## Appendix: The coherence assumption behind the chromeless central null

### Premises and coherent result

A clear mask carries one isolated line of width $w$, infinitely long in $y$, whose transmission is $-1$ against $+1$ outside it. All lengths are at wafer scale. The imaging is scalar, in focus and free of aberrations. The mask is thin, so its transmission does not depend on the angle of incidence. The pupil is a disc with unit transmission. Pupil coordinates are direction sines divided by the image-side numerical aperture $\mathrm{NA}$, so the pupil has radius 1. Intensities are in units of the clear field. Two abbreviations are used:

$$u=\frac{\pi\,\mathrm{NA}\,w}{\lambda},\qquad \mathrm{Si}(z)=\int_0^z\frac{\sin t}{t}\,dt .$$

The mask transmission is 1 minus twice a slit function of width $w$. Under a single plane wave at normal incidence, the slit diffracts along the diameter of the pupil that is perpendicular to the line. The disc therefore acts as a one-dimensional pupil $-1\le p\le 1$, and the amplitude at position $x$ from the line centre is

$$A(x)=1-\frac{2}{\pi}\int_{-1}^{1}\frac{\sin(up)}{p}\cos(vp)\,dp
=1-\frac{2}{\pi}\left[\mathrm{Si}(u+v)+\mathrm{Si}(u-v)\right],\qquad v=\frac{2\pi\,\mathrm{NA}\,x}{\lambda}.$$

At the centre $v=0$, and the amplitude vanishes when

$$\mathrm{Si}(u_0)=\frac{\pi}{4}.$$

The function $\mathrm{Si}$ rises from 0 up to $u=\pi$, and its lowest value beyond that point is $\mathrm{Si}(2\pi)>\pi/4$. The positive root is therefore unique. It is $u_0=$ 0.8149, which gives $w_0=u_0\lambda/(\pi\,\mathrm{NA})$, or 0.259 in units of $\lambda/\mathrm{NA}$.

For $w\to\infty$ the central amplitude tends to $-1$, so the centre is bright again. At the line edges $v=\pm u$, and the amplitude $1-(2/\pi)\,\mathrm{Si}(2u)$ tends to 0. A very wide line thus becomes two dark edges.

### Where coherence enters

The derivation used one plane wave at normal incidence. This entered twice: the slit spectrum was centred in the pupil, and it crossed the pupil along a full diameter. Now let the source be a uniform, spatially incoherent disc of radius $\sigma<1$ in pupil coordinates. Each source point $(a,b)$ forms its own image, and the intensities of these images are averaged.

Tilt $a$, across the line, moves the centre of the slit spectrum to $p=a$. Tilt $b$, along the line, moves the spectrum to a chord of half-length $c=\sqrt{1-b^2}$. With the common phase of the clear wave removed, the central amplitude is

$$A_{ab}=1-\frac{2}{\pi}\int_{-c}^{c}\frac{\sin[u(p-a)]}{p-a}\,dp
=1-\frac{2}{\pi}\left\{\mathrm{Si}[u(c+a)]+\mathrm{Si}[u(c-a)]\right\}.$$

The averaged intensity $I=\langle A_{ab}^2\rangle$ vanishes only if $A_{ab}$ vanishes at every source point. The coherent condition secures this at $a=b=0$.

### First correction

Expand in the source coordinates, with $c=1-b^2/2+\dots$, $\mathrm{Si}'(u)=\sin u/u$ and $u^2\,\mathrm{Si}''(u)=u\cos u-\sin u$. To second order,

$$A_{ab}=1-\frac{4}{\pi}\mathrm{Si}(u)+\frac{2}{\pi}\left[(\sin u-u\cos u)\,a^2+\sin u\;b^2\right].$$

Write $u=u_0+\delta$, with $\delta$ of order $\sigma^2$, and set $S=\sin u_0$ and $g=\sin u_0-u_0\cos u_0$. Up to terms of order $\sigma^4$,

$$A_{ab}=-\frac{4S}{\pi u_0}\,\delta+\frac{2}{\pi}\left(g\,a^2+S\,b^2\right).$$

The averages over the source disc are

$$\langle a^2\rangle=\langle b^2\rangle=\frac{\sigma^2}{4},\qquad
\langle a^4\rangle=\langle b^4\rangle=\frac{\sigma^4}{8},\qquad
\langle a^2b^2\rangle=\frac{\sigma^4}{24}.$$

Squaring, averaging and completing the square in $\delta$ gives

$$I=I_{\min}+\frac{16S^2}{\pi^2u_0^2}\,(\delta-\delta_*)^2,$$

with the two results

$$\frac{\delta_*}{u_0}=\frac{\sigma^2}{8}\left(1+\frac{g}{S}\right)=\frac{\sigma^2}{8}\left(2-u_0\cot u_0\right),$$

$$I_{\min}=\frac{\sigma^4}{12\pi^2}\left(3g^2+3S^2-2gS\right).$$

Since $w$ is proportional to $u$, the width of lowest central intensity is

$$w_*=w_0\left[1+\frac{\sigma^2}{8}\left(2-u_0\cot u_0\right)\right].$$

The bracket in $I_{\min}$ equals $2g^2+2S^2+(g-S)^2$, which is positive. To this order, a change of width therefore lowers the central intensity but cannot restore the null. The best width moves at order $\sigma^2$, while the residual intensity appears at order $\sigma^4$.

The two tilts contribute to the width shift in the ratio $g:S$. Because $0<u_0<\pi/2$, the term $u_0\cos u_0$ is positive and $g<S$. The shortening of the pupil chord by tilt along the line thus contributes more than the displacement of the spectrum across the line. Its share of the shift is $S/(g+S)$, or 81.2 percent.

### Size for an isolated gate line

Take a model exposure with an assumed ArF wavelength of 193 nm, a numerical aperture of 0.75 and an assumed source radius $\sigma=$ 0.3. The coherent condition gives $w_0=$ 66.7 nm. The correction widens the line by 0.925 nm, or 1.39 percent, to $w_*=$ 67.7 nm.

The table compares the expansion with a numerical average of the unexpanded $A_{ab}^2$ over the same source disc. Both columns give the central intensity in units of the clear field.

| Line width | Leading-order intensity | Unexpanded average |
|---|---|---|
| $w_0$, coherent condition | 2.63 × 10⁻⁴ | 2.70 × 10⁻⁴ |
| $w_*$, corrected condition | 9.77 × 10⁻⁵ | 1.04 × 10⁻⁴ |

At leading order, the change from $w_0$ to $w_*$ removes 62.8 percent of the central intensity present at $w_0$. The remainder comes from the spread of amplitudes among source points, which one choice of width cannot cancel.

The coherent curve touches zero at $w_0$, whereas the finite-source curves stay above zero and have their minimum at a wider line, near $w_*$. Plotted is the central intensity against line width, with the wavelength held at 193 nm, $\mathrm{NA}=$ 0.75 and, for the finite source, $\sigma=$ 0.3. The leading-order result stays close to the unexpanded average over the range shown.

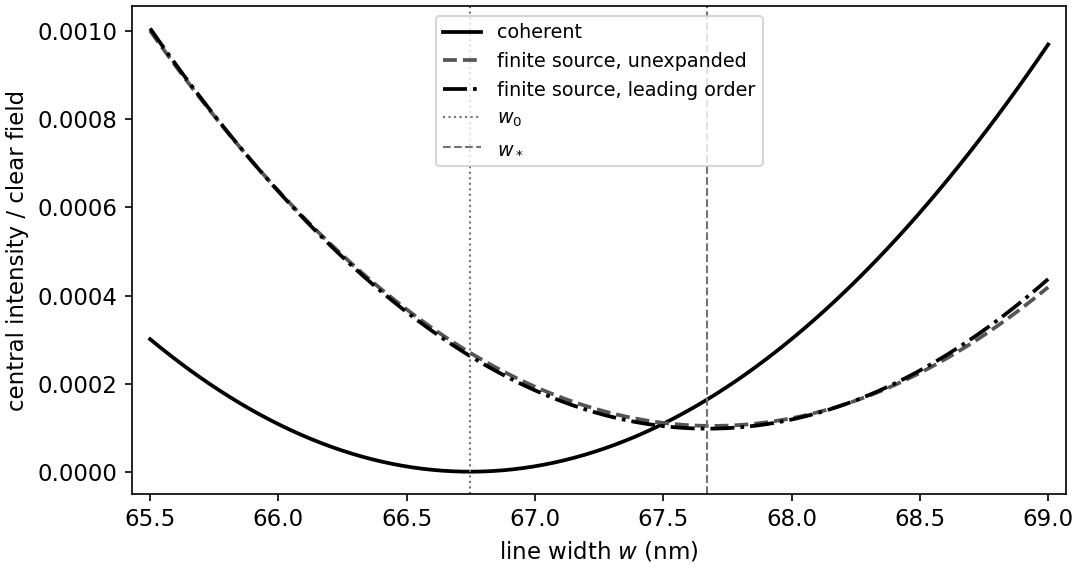

In this model, at leading order, the finite source therefore shifts the design width by 0.925 nm and replaces the perfect null by a central intensity of 9.77 × 10⁻⁵ of the clear field. These values hold under the stated premises of scalar, focused, aberration-free imaging of a thin mask with a uniform disc source.